\section*{Question}

A long straight line of mean width $w$ is printed in a resist. Photon absorption is random, and one lateral blur of standard deviation $s$ acts on the whole exposed area. Let $v$ be the variance of the position of a single edge. Derive the variances of the line width and of the line centre at one position along the line, and evaluate them for a line of 40 nm exposed at a wavelength of 193 nm with a blur of 10 nm.

\section*{Premises and conventions}

The $x$ axis is normal to the line, the $y$ axis runs along it, and $\mathbf r=(x,y)$. Angle brackets denote the average over repeated exposures.

\begin{enumerate}
\item Absorption events form a Poisson process in the plane. Their density per area, summed over the resist thickness, is
\begin{equation}
n(x)=n_0\,[1+m f(x)],\qquad |f(x)|\le 1,\qquad f(-x)=f(x),\qquad 0<m\ll 1 .
\label{density}
\end{equation}
\item Each event at $\mathbf r_i$ contributes the normalised Gaussian
\begin{equation}
G(\mathbf r-\mathbf r_i)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{|\mathbf r-\mathbf r_i|^2}{2s^2}\right)
\end{equation}
to the blurred density $u(\mathbf r)=\sum_i G(\mathbf r-\mathbf r_i)$.
\item The edges are the points where $u$ equals a fixed threshold $u_t$. The mean profile $\bar u(x)=\langle u\rangle$ reaches $u_t$ at $x_L=-w/2$ and $x_R=+w/2$, with nonzero slope.
\item Edge displacements are taken to first order in the fluctuation $\eta=u-\bar u$, and the covariance of $\eta$ to leading order in $m$.
\end{enumerate}

\section*{Solution}

\subsection*{(a) Covariance of the blurred density}

Divide the plane into small cells of area $\Delta A$ centred at $\mathbf r_j$. The counts $N_j$ are independent, and the variance of each equals its mean $n(x_j)\Delta A$. With $\delta N_j=N_j-\langle N_j\rangle$,
\begin{equation}
\eta(\mathbf r)=\sum_j G(\mathbf r-\mathbf r_j)\,\delta N_j,\qquad
\langle\delta N_j\,\delta N_k\rangle=\delta_{jk}\,n(x_j)\,\Delta A .
\end{equation}
The double sum for the covariance reduces to a single sum, which becomes an integral as $\Delta A\to0$:
\begin{equation}
\langle\eta(\mathbf r_1)\eta(\mathbf r_2)\rangle=\int n(x)\,G(\mathbf r_1-\mathbf r)\,G(\mathbf r_2-\mathbf r)\,d^2r .
\label{cov}
\end{equation}
Let $\mathbf r_c=(\mathbf r_1+\mathbf r_2)/2$ and $d=|\mathbf r_1-\mathbf r_2|$. Completing the square gives
\begin{equation}
|\mathbf r_1-\mathbf r|^2+|\mathbf r_2-\mathbf r|^2=2|\mathbf r-\mathbf r_c|^2+\frac{d^2}{2},
\end{equation}
so that
\begin{equation}
G(\mathbf r_1-\mathbf r)\,G(\mathbf r_2-\mathbf r)=\frac{e^{-d^2/(4s^2)}}{4\pi^2s^4}\,e^{-|\mathbf r-\mathbf r_c|^2/s^2}.
\label{product}
\end{equation}
Since $\int e^{-|\mathbf r-\mathbf r_c|^2/s^2}d^2r=\pi s^2$, inserting the density (\ref{density}) yields
\begin{equation}
\langle\eta(\mathbf r_1)\eta(\mathbf r_2)\rangle=\frac{n_0}{4\pi s^2}\,e^{-d^2/(4s^2)}\,[1+mF],
\label{full}
\end{equation}
where $F$ is the average of $f$ with the normalised weight $e^{-|\mathbf r-\mathbf r_c|^2/s^2}/(\pi s^2)$. Because $|f|\le1$, also $|F|\le1$, and the term $mF$ is dropped at leading order. For two points at the same $y$, one on each edge, $d=w$. The correlation coefficient of the blurred density is therefore
\begin{equation}
\rho=e^{-w^2/(4s^2)} .
\label{rho}
\end{equation}

\subsection*{(b) From density to edge position}

A displaced edge at $x_e+\delta$ satisfies $\bar u(x_e+\delta)+\eta(x_e+\delta)=u_t$. Since $\bar u(x_e)=u_t$, the first-order terms give
\begin{equation}
\delta=-\frac{\eta(x_e)}{\bar u'(x_e)} .
\end{equation}
The even density (\ref{density}) makes $\bar u$ even, so its slopes at the two edges are opposite. Write $\bar u'(x_L)=\sigma g$ and $\bar u'(x_R)=-\sigma g$ with $g>0$. Here $\sigma=+1$ if the line has the higher blurred density and $\sigma=-1$ if it has the lower. Then
\begin{equation}
\delta_L=-\frac{\sigma\,\eta_L}{g},\qquad \delta_R=+\frac{\sigma\,\eta_R}{g}.
\label{shifts}
\end{equation}
Equation (\ref{full}) at leading order, with $d=0$ and $d=w$, gives
\begin{equation}
\langle\delta_L^2\rangle=\langle\delta_R^2\rangle=v=\frac{n_0}{4\pi s^2g^2},\qquad
\langle\delta_L\delta_R\rangle=-\rho v .
\label{edgecov}
\end{equation}
The densities at the edges are positively correlated, but the opposite slopes make the displacements negatively correlated. The factor $\sigma^2=1$ removes the dependence on which side is retained.

\subsection*{(c) Width and centre}

The width fluctuation is $\delta W=\delta_R-\delta_L$ and the centre fluctuation is $\delta X=(\delta_R+\delta_L)/2$. From (\ref{edgecov}),
\begin{equation}
\langle\delta W^2\rangle=v+v-2(-\rho v)=2v\left[1+e^{-w^2/(4s^2)}\right],
\label{width}
\end{equation}
\begin{equation}
\langle\delta X^2\rangle=\tfrac14\,[v+v+2(-\rho v)]=\frac v2\left[1-e^{-w^2/(4s^2)}\right].
\label{centre}
\end{equation}
These are the required results. The shared blur raises the width variance above its independent-edge value $2v$ and lowers the centre variance below $v/2$. Two checks follow:
\begin{equation}
\langle\delta W\,\delta X\rangle=\tfrac12\left(\langle\delta_R^2\rangle-\langle\delta_L^2\rangle\right)=0,\qquad
\langle\delta W^2\rangle+4\langle\delta X^2\rangle=4v .
\end{equation}
At fixed $v$, the blur thus redistributes a fixed sum between width and centre.

The variance relative to its independent-edge value, $2v$ for the width and $v/2$ for the centre, is plotted against $w/s$; the single-edge variance $v$ cancels in both ratios. The two curves lie symmetrically about 1 and approach it as the line becomes wide compared with the blur. At $w/s=$ 4, the ratio for the line in the question, each differs from 1 by only 1.83 \%.

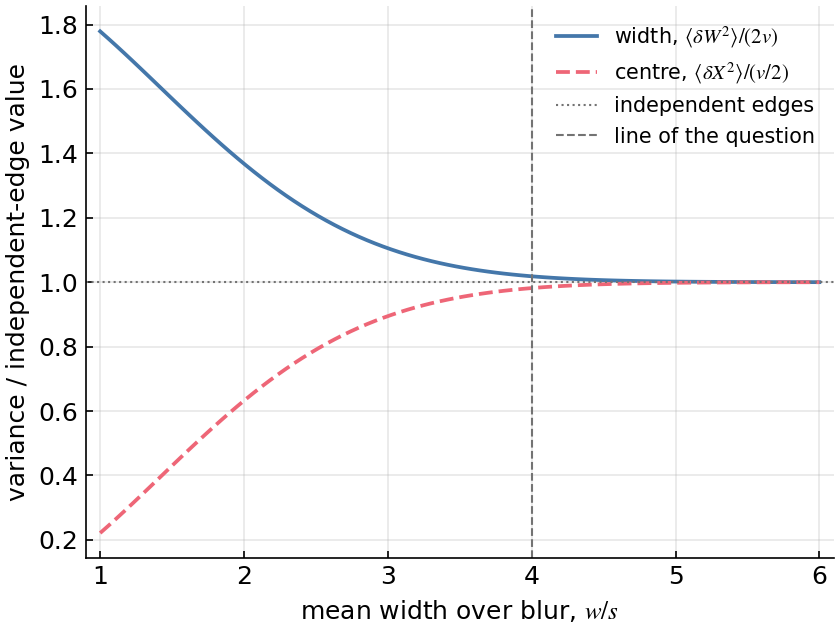

\subsection*{(d) Single-edge variance for a periodic exposure}

A value of $v$ requires a profile. Take equal lines and spaces, with the line in the region of higher density:
\begin{equation}
f(x)=\cos kx,\qquad k=\frac{\pi}{w}.
\end{equation}
Gaussian blur multiplies the cosine by $e^{-k^2s^2/2}$, hence
\begin{equation}
\bar u(x)=n_0\left[1+m\,e^{-k^2s^2/2}\cos kx\right].
\end{equation}
With $u_t=n_0$ the edges lie at $\pm w/2$, where $g=n_0mk\,e^{-k^2s^2/2}$. Equation (\ref{edgecov}) becomes
\begin{equation}
v=\frac{e^{k^2s^2}}{4\pi n_0m^2k^2s^2}.
\label{v}
\end{equation}
The mean density follows from the mean incident dose $D$, the absorbed fraction $A$ and the photon energy $hc/\lambda$:
\begin{equation}
n_0=\frac{A D\lambda}{hc}.
\end{equation}

\subsection*{(e) Numerical illustration}

The model resist receives a mean dose $D=$ 200 J/m$^2$ at $\lambda=$ 193 nm. Its absorbed fraction $A=$ 0.2 and the modulation $m=$ 0.2 are assumed. The photon energy is 6.42 eV, and the density of absorbed photons is $n_0=$ 38.9 nm$^{-2}$.

For $w=$ 40 nm and $s=$ 10 nm, equation (\ref{rho}) gives $\rho=$ 0.0183, and equation (\ref{v}) gives $v=$ 0.154 nm$^2$, a single-edge standard deviation of 0.392 nm. Equations (\ref{width}) and (\ref{centre}) then give

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Variance (nm$^2$) & Standard deviation (nm)\\
\hline
Width & 0.3132 & 0.5596\\
Centre & 0.07548 & 0.2747\\
\hline
\end{tabular}
\end{center}

Relative to independent edges with the same $v$, the width variance is higher by 1.83 \% and the centre variance is lower by the same percentage.

\textbf{Check of the small modulation.} For the cosine profile the integral (\ref{cov}) can be kept in full. At either edge the modulation is odd about the edge, so its contribution to $v$ vanishes. For the pair of edges the weight in (\ref{full}) is centred at $x=0$, which gives $F=e^{-k^2s^2/4}$. Thus $\rho$ is replaced by $\rho\,(1+m\,e^{-k^2s^2/4})$ in both results. This raises the width variance by 0.308 \% and lowers the centre variance by 0.320 \%.

\textbf{Check of the linearisation.} At these edges $\bar u''=0$, so the one second-order term in the edge condition is $\delta\,\partial_x\eta$. Its size relative to the retained term $\delta\,\bar u'$ is set by the variance of $\partial_x\eta$. At leading order in $m$ this is minus the second derivative of the covariance with respect to the separation along $x$, taken at zero separation:
\begin{equation}
\langle(\partial_x\eta)^2\rangle=\frac{n_0}{4\pi s^2}\,\frac{1}{2s^2},\qquad
\frac{\sqrt{\langle(\partial_x\eta)^2\rangle}}{g}=\frac{\sqrt v}{\sqrt2\,s}.
\end{equation}
The ratio is 0.0277 here, below $1/20$.

\textbf{Answer.} In this model the line has a width standard deviation of 0.560 nm and a centre standard deviation of 0.275 nm.